# Oxide voltage from a nonuniform ion beam under a uniform electron flood

## Premises and conventions

A wafer receives positive charge from an ion beam and electrons from a flood plasma. The elementary charge is $e>0$ and the electron mass is $m$. The electron temperature $T_e$ is an energy, with Boltzmann's constant absorbed in it, and $\theta=T_e/e$ is the corresponding voltage. The positive current density $J_p$ and the flood electron current density $J_e$ are magnitudes, so a surface gains charge at the rate $J_p-J_e$ per unit area.

- **P1, flood.** The plasma is a reservoir whose potential $V_{pl}$, electron density $n$ and temperature $T_e$ are constant in time and the same over the whole wafer. The electrons that leave it toward the wafer are Maxwellian.
- **P2, sheath.** Above each collecting surface the electrons move without collisions in a one-dimensional potential, which varies monotonically from $V_{pl}$ to the potential of that surface. Each electron that arrives is absorbed.
- **P3, positive current.** $J_p$ is bounded and may vary across the wafer. It is constant in time, and it is independent of the surface potential as long as that potential lies below $V_{pl}$.
- **P4, wafer.** The substrate is an equipotential at $V_{sub}$, and the exposed front surface is electrically tied to it. The wafer floats: no current passes through its back, its edge or its holder.
- **P5, gates.** A gate is a conductor at potential $V_{gate}$, separated from the substrate by an oxide and connected to nothing else. It is small in two senses: $J_p$ is uniform over it, and all gates together cover a vanishing fraction of the wafer. The oxide carries no conduction current, except in Problem 6.
- **P6, oxide voltage.** Gate and substrate are ideal conductors with equal work functions, so the voltage across the oxide is $V_{ox}=V_{gate}-V_{sub}$.

## Problem 1. Electron current to a retarding surface

(a) Find the flood current density that reaches a surface at potential $V\le V_{pl}$.

(b) Two surfaces below the plasma potential collect the electron current densities $J_{e1}$ and $J_{e2}$. Find their potential difference.

**Solution.**

(a) Let $v$ be the velocity component toward the wafer at the plasma boundary. Integrating the Maxwellian over the two parallel components leaves

$$g(v)=n\sqrt{\frac{m}{2\pi T_e}}\,\exp\left(-\frac{mv^2}{2T_e}\right),$$

normalised so that its integral over all $v$ is $n$. By P2 the highest potential energy on the way is met at the surface. An electron therefore arrives if $v>v_0$, where

$$\tfrac12 mv_0^2=e\,(V_{pl}-V).$$

In a steady state without collisions, the flux that arrives equals the flux that starts with $v>v_0$:

$$J_e=e\int_{v_0}^{\infty}v\,g(v)\,dv=en\sqrt{\frac{m}{2\pi T_e}}\;\frac{T_e}{m}\,\exp\left(-\frac{mv_0^2}{2T_e}\right).$$

Inserting $v_0$ gives

$$J_e(V)=J_0\exp\left(\frac{V-V_{pl}}{\theta}\right),\qquad J_0=en\sqrt{\frac{T_e}{2\pi m}}. \tag{1}$$

Here $J_0$ is the thermal current density, collected when there is no barrier. By P1 it is the same over the whole wafer.

(b) In the ratio of two currents of the form (1), both $J_0$ and $V_{pl}$ cancel, so

$$V_2-V_1=\theta\ln\frac{J_{e2}}{J_{e1}}.$$

A surface that collects twice the electron current of another is more positive by $\theta\ln 2$.

## Problem 2. Floating potential of one conductor

A beam of particle flux $\Phi$ consists of ions of charge $Ze$. Each ion stays in the target and releases on average $\gamma$ secondary electrons. Slow ions from the plasma add a current density $J_i$. In keeping with P3, take $\Phi$, $\gamma$ and $J_i$ to be independent of the surface potential.

(a) Write down $J_p$ for a surface below the plasma potential.

(b) Find the steady potential $V_f$ of an isolated conductor under uniform $J_p$, and the condition for it to lie below $V_{pl}$.

(c) Show that this steady state is unique in the range $V<V_{pl}$ and stable.

**Solution.**

(a) The field that retards incoming flood electrons drives secondary electrons away from the surface, so they escape. Each beam ion thus leaves the charge $Ze+\gamma e$ behind, and

$$J_p=J_i+J_b,\qquad J_b=(Z+\gamma)\,e\,\Phi. \tag{2}$$

From here on, $J_p$ means this total and $J_b$ is the beam's contribution to it.

(b) An isolated conductor in a steady state takes no net current, so $J_e(V_f)=J_p$. Solving (1) for the potential gives

$$V_f=V_{pl}+\theta\ln\frac{J_p}{J_0}. \tag{3}$$

This potential is finite and lies below $V_{pl}$ when $0<J_p<J_0$. If $J_p\ge J_0$, equation (1) gives $J_e<J_p$ at every potential below $V_{pl}$, and no balance exists in that range.

(c) The net current density $J_p-J_e(V)$ decreases strictly with $V$, so it has at most one zero. For $V<V_f$ it is positive and raises the potential. For $V_f<V<V_{pl}$ it is negative and lowers the potential. A displacement of either sign is therefore driven back toward $V_f$.

## Problem 3. Potential of the floating substrate

Now let $J_p$ depend on the position $(x,y)$ on the wafer. The exposed surface has the area $A$.

(a) Find $V_{sub}$ in the steady state.

(b) Find the net current density that enters the exposed surface at each point.

(c) Show that the average which appears in the answer is the wafer average.

**Solution.**

(a) Define the average over the exposed surface,

$$\langle J_p\rangle=\frac1A\int_A J_p(x,y)\,dx\,dy. \tag{4}$$

By P4 the whole exposed surface is at $V_{sub}$. By (1) and P1 it then collects the same electron current density $J_e(V_{sub})$ everywhere. No conduction current crosses the oxides, and none leaves through the holder, so the net current through the exposed surface must vanish:

$$\int_A\left[J_p-J_e(V_{sub})\right]dx\,dy=A\left[\langle J_p\rangle-J_e(V_{sub})\right]=0.$$

Hence $J_e(V_{sub})=\langle J_p\rangle$, and

$$V_{sub}=V_{pl}+\theta\ln\frac{\langle J_p\rangle}{J_0},\qquad 0<\langle J_p\rangle<J_0. \tag{5}$$

The substrate floats like a single conductor under the average positive current.

(b) Subtracting the uniform electron current from the local positive current gives

$$J_{net}(x,y)=J_p(x,y)-\langle J_p\rangle. \tag{6}$$

Positive current enters where $J_p$ exceeds its average, flows through the substrate, and leaves where $J_p$ is below the average. The balance on the exposed surface holds for the integral, whereas an isolated gate has to balance its own local current.

(c) Let the gates cover a fraction $\eta$ of the front face, and let $\langle J_p\rangle_g$ be the average over them. The average over the entire face is

$$(1-\eta)\langle J_p\rangle+\eta\,\langle J_p\rangle_g.$$

Since $J_p$ is bounded, this tends to $\langle J_p\rangle$ as $\eta\to0$. Under P5, therefore, (4) is the wafer average and $A$ is the area of the wafer.

## Problem 4. Steady voltage across the oxide

A small isolated gate sits where the positive current density is $J_p$. Write $r=J_p/\langle J_p\rangle$.

(a) Find $V_{ox}$ and state the conditions under which the result holds.

(b) Determine its sign and its dependence on the flood density and the overall current level.

(c) Find the range of $r$ for which $|V_{ox}|$ stays within a prescribed limit $V_{max}$.

(d) Find $V_{ox}$ if the substrate, instead of floating, is held at a fixed potential $V_h$.

**Solution.**

(a) The gate is an isolated conductor under uniform positive current, so (3) applies with the local $J_p$. The substrate obeys (5). Subtracting,

$$V_{gate}-V_{sub}=\left(V_{pl}+\theta\ln\frac{J_p}{J_0}\right)-\left(V_{pl}+\theta\ln\frac{\langle J_p\rangle}{J_0}\right).$$

The uniform flood gives both brackets the same $V_{pl}$, $J_0$ and $\theta$, which leaves

$$\boxed{V_{ox}=V_{gate}-V_{sub}=\frac{T_e}{e}\,\ln\frac{J_p}{\langle J_p\rangle}=\theta\ln r.} \tag{7}$$

The result holds in the steady state under P1 to P6, with both potentials below that of the plasma. By (3) and (5) this last condition is

$$0<J_p<J_0\qquad\text{and}\qquad 0<\langle J_p\rangle<J_0.$$

(b) The gate is positive with respect to the substrate for $r>1$ and negative for $r<1$. A uniform positive current gives $r=1$ and no oxide voltage.

Multiplying $n$ by a factor $k$ at fixed $T_e$ and fixed $J_p(x,y)$ shifts both $V_{gate}-V_{pl}$ and $V_{sub}-V_{pl}$ by $-\theta\ln k$. Multiplying $J_p$ everywhere by $k$ shifts both by $+\theta\ln k$. Neither change alters $V_{ox}$, provided both potentials remain below $V_{pl}$. At a fixed pattern of positive current, $V_{ox}$ is proportional to $T_e$.

(c) The logarithm is increasing, so $|V_{ox}|\le V_{max}$ is equivalent to

$$\exp(-V_{max}/\theta)\le r\le\exp(V_{max}/\theta).$$

A lower electron temperature narrows the range of voltages produced by a given pattern and widens the permitted range of $r$.

(d) The gate still obeys (3), and so

$$V_{ox}=V_{pl}-V_h+\theta\ln\frac{J_p}{J_0}.$$

This depends on the plasma potential and on the flood density. Their cancellation in (7) is thus a consequence of letting the substrate float in the same flood as the gate.

## Problem 5. Approach to the steady state

A gate collects current over an area $A_g$. Its capacitance is that of a parallel-plate oxide of area $A_{ox}$, thickness $d$ and relative permittivity $\varepsilon_r$. At $t=0$ the oxide is uncharged and the substrate is at the potential (5). The conditions of Problem 4(a) hold.

(a) Find the oxide voltage $V(t)$.

(b) For $r\ne1$, find the time at which it reaches a fraction $q$ of its final value, with $0<q<1$.

**Solution.**

(a) The capacitance per unit collecting area is

$$c=\frac{\varepsilon_r\varepsilon_0}{d}\,\frac{A_{ox}}{A_g}.$$

The displacement current that the gates pass to the substrate is proportional to their area. In the limit $\eta\to0$ it drops out of the substrate's balance, and $V_{sub}$ keeps the value (5). The gate is at $V_{sub}+V$, so by (1) it collects the electron current density

$$J_e(V_{sub}+V)=J_e(V_{sub})\exp(V/\theta)=\langle J_p\rangle\exp(V/\theta).$$

Charge conservation on the gate then reads

$$c\,\frac{dV}{dt}=J_p-\langle J_p\rangle\exp(V/\theta). \tag{8}$$

Substitute $u=\exp(-V/\theta)$, for which $du/dt=-(u/\theta)\,dV/dt$. The equation becomes linear:

$$\frac{du}{dt}=-\frac1\tau\left(u-\frac1r\right),\qquad \tau=\frac{c\,\theta}{J_p}.$$

With $u(0)=1$ its solution is $u=1/r+(1-1/r)\exp(-t/\tau)$, so

$$V(t)=-\theta\ln\left[\frac1r+\left(1-\frac1r\right)\exp\left(-\frac t\tau\right)\right]. \tag{9}$$

Since $u$ moves monotonically from $1$ to $1/r$, the voltage moves monotonically from zero to the value (7). The gate potential stays between (5) and (3), and hence below $V_{pl}$, so (1) applies throughout. The area ratio $A_g/A_{ox}$ enters $\tau$ but not the final voltage: a larger collecting area on the same oxide reaches the same voltage sooner.

(b) The condition $V=q\,\theta\ln r$ means $u=r^{-q}$. This gives

$$\exp(-t/\tau)=\frac{r^{-q}-1/r}{1-1/r}=\frac{r^{1-q}-1}{r-1},$$

and the required time is

$$t_q=\tau\ln\frac{r-1}{r^{1-q}-1}. \tag{10}$$

## Problem 6. An oxide that conducts

Let the oxide pass a current $j_L(V)$ per unit collecting area from gate to substrate. The function $j_L$ is continuous and nondecreasing, with $j_L(0)=0$. Keep the other premises and the conditions of Problem 4(a). Show that (7) bounds the magnitude of the steady oxide voltage.

**Solution.**

The total leakage into the substrate is proportional to the gate area, so (5) still holds for $\eta\to0$. Subtracting the leakage from the right side of (8), the steady voltage is a zero of

$$G(V)=J_p-\langle J_p\rangle\exp(V/\theta)-j_L(V).$$

This function is continuous and strictly decreasing, so it has at most one zero. Its values at zero voltage and at the voltage (7) are

$$G(0)=(r-1)\langle J_p\rangle,\qquad G(\theta\ln r)=-j_L(\theta\ln r).$$

For $r>1$ the first value is positive and the second is negative or zero, so the zero lies in $0<V\le\theta\ln r$. For $r<1$ the first is negative and the second is positive or zero, so the zero lies in $\theta\ln r\le V<0$. For $r=1$ the zero is at $V=0$. In all three cases

$$|V|\le\theta\,|\ln r|.$$

Leakage of this kind preserves the sign of the oxide voltage and cannot increase its magnitude.

## Problem 7. The wafer average under a ribbon beam

A stationary ribbon of width $w$ lies centred along a diameter of a wafer of diameter $D>w$ and extends past both edges. Over the covered strip the beam contribution $J_b$ has the mean $\bar J_b$ and the peak $p\bar J_b$, with $p\ge1$. Outside the strip it is zero. The plasma ion current density $J_i=b\,\bar J_b$ is uniform over the wafer.

(a) Find the covered fraction $f$ of the wafer. Evaluate it for a model with the assumed dimensions $D$ = 300 mm and $w$ = 100 mm.

(b) Find $r$ at the peak and outside the ribbon, and the background $b$ that gives a prescribed peak ratio.

(c) Find the current that flows through the substrate from the strip to the rest of the wafer.

**Solution.**

(a) Let $\xi$ be the distance from the ribbon's centre line in units of the wafer radius. The strip is $|\xi|\le s$ with $s=w/D$. In these units the chord at $\xi$ has the length $2\sqrt{1-\xi^2}$ and the wafer has the area $\pi$, so

$$f=\frac1\pi\int_{-s}^{s}2\sqrt{1-\xi^2}\,d\xi=\frac2\pi\left(\arcsin s+s\sqrt{1-s^2}\right). \tag{11}$$

For the model dimensions, $f$ = 0.416.

(b) By (2) and (4), the wafer average is $\langle J_p\rangle=J_i+f\bar J_b=(b+f)\bar J_b$. The total positive current density is $(b+p)\bar J_b$ at the peak and $b\bar J_b$ outside the ribbon. Hence

$$r_{pk}=\frac{b+p}{b+f},\qquad r_{out}=\frac{b}{b+f}. \tag{12}$$

Because $p>f$, the peak ratio $r_{pk}=1+(p-f)/(b+f)$ decreases from $p/f$ toward $1$ as the background grows. Solving for the background gives

$$b=\frac{p-f\,r_{pk}}{r_{pk}-1},\qquad 1<r_{pk}\le\frac pf. \tag{13}$$

The ratio $p$ within the ribbon and the ratio $r_{pk}$ to the wafer average are different quantities. For $b=0$, equation (7) gives the peak voltage $\theta\ln p+\theta\ln(1/f)$. The second term comes from partial coverage and remains for a flat-topped ribbon, $p=1$. For the model dimensions it is 0.876 times $\theta$.

(c) Integrate (6) over the strip, whose area is $fA$ and whose mean positive current density is $(b+1)\bar J_b$:

$$I=fA\left[(b+1)-(b+f)\right]\bar J_b=f(1-f)\,A\,\bar J_b. \tag{14}$$

## Problem 8. Operating point of a model ribbon

A ribbon beam produces a local peak of $J_p$ equal to 1.5 times the wafer average, under a flood with $T_e$ = 3 eV. For a model of this situation, take the dimensions of Problem 7 and assume a flat top ($p=1$), a wafer average $\langle J_p\rangle$ = 0.5 mA/cm² and a flood density $n$ = 1.0 × 10¹⁰ cm⁻³.

(a) Find the positive current densities inside and outside the ribbon, and the current through the substrate.

(b) Verify that the substrate and the gates float below the plasma potential, and find their potentials.

**Solution.**

(a) Inside the ribbon, $J_p=r_{pk}\langle J_p\rangle$ = 0.750 mA/cm². Equation (13) gives $b$ = 0.751. The beam contribution is then $\bar J_b=\langle J_p\rangle/(b+f)$ = 0.428 mA/cm². Outside the ribbon, $J_p=J_i$ = 0.322 mA/cm², which corresponds to $r_{out}$ = 0.643. With $A=\pi D^2/4$, equation (14) gives $I$ = 73.6 mA for the model.

(b) The voltage scale is $\theta$ = 3 V, and (1) gives $J_0$ = 46.4 mA/cm². This exceeds the peak positive current density, and with it the average and the value outside the ribbon. The conditions of Problem 4(a) are therefore met everywhere on the wafer. At these positive currents they remain met as long as

$$n>\frac{r_{pk}\langle J_p\rangle}{e}\sqrt{\frac{2\pi m}{T_e}},$$

that is, for $n$ above 1.62 × 10⁸ cm⁻³. Equations (3) and (5) give the model's potentials:

| Conductor | Positive current density to be balanced (mA/cm²) | $V-V_{pl}$ (V) |
|---|---|---|
| Gate inside the ribbon | 0.750 | -12.377 |
| Substrate | 0.500 | -13.593 |
| Gate outside the ribbon | 0.322 | -14.917 |

## Problem 9. Oxide voltage under the ribbon

Keep the conditions of Problem 8. Assume a model oxide with $d$ = 5 nm, $\varepsilon_r$ = 4 and $A_g=A_{ox}$.

(a) Find the time that an initially uncharged gate at the peak needs to reach the fraction $q$ = 0.99 of its final voltage.

(b) Find the steady oxide voltage of a gate outside the ribbon.

(c) Find the steady oxide voltage and field of a gate at the peak, and state which data each depends on.

**Solution.**

(a) The capacitance per unit area is $c=\varepsilon_r\varepsilon_0/d$ = 708 nF/cm². At the peak current density the time constant is $\tau=c\theta/J_p$ = 2.83 ms. Equation (10) then gives $t_q$ = 13.6 ms for the model gate. By (9), the voltage stays below its steady value at every finite time.

(b) Equation (7) with $r=r_{out}$ gives $V_{ox}$ = −1.32 V. This gate is negative because it balances less positive current than the substrate does. For the assumed ribbon width and flat top, its voltage is larger in magnitude than that of the gate at the peak.

At which peak ratios does the gate outside the ribbon carry the larger voltage? The plot shows (7) for both gates against $r_{pk}$, which is varied through the background $b$ according to (13), with $T_e$ = 3 eV, $f$ = 0.416 and $p=1$ held fixed. The positive voltage at the peak is the larger one up to $r_{pk}$ = 1.40; beyond that the negative voltage outside is larger in magnitude and grows ever faster as the background falls.

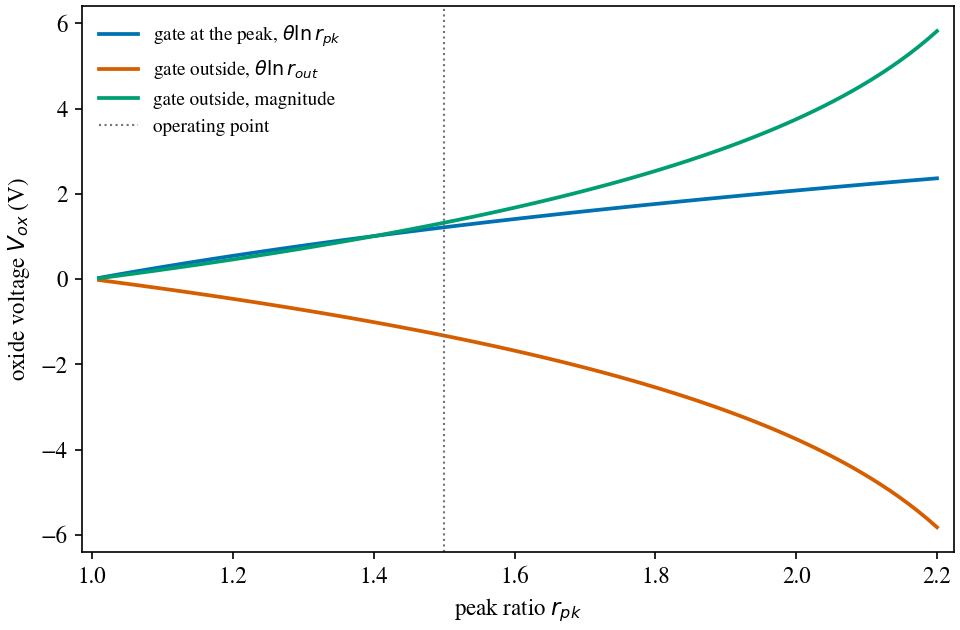

(c) At the peak, $r$ = 1.5 and $\theta$ = 3 V. Equation (7) gives $V_{ox}$ = 1.216 V, which is the difference between the first two potentials in the table of Problem 8. The field in the model oxide is $V_{ox}/d$ = 2.43 MV/cm, a value that depends on the assumed thickness.

The voltage itself follows from the given peak ratio and electron temperature. The assumed flood density, current level and dimensions do not enter it, provided both potentials lie below that of the plasma. The gate at the peak of the ribbon is positive with respect to the substrate by

**$V_{gate}-V_{sub}=(T_e/e)\ln r_{pk}$ = 1.22 V.**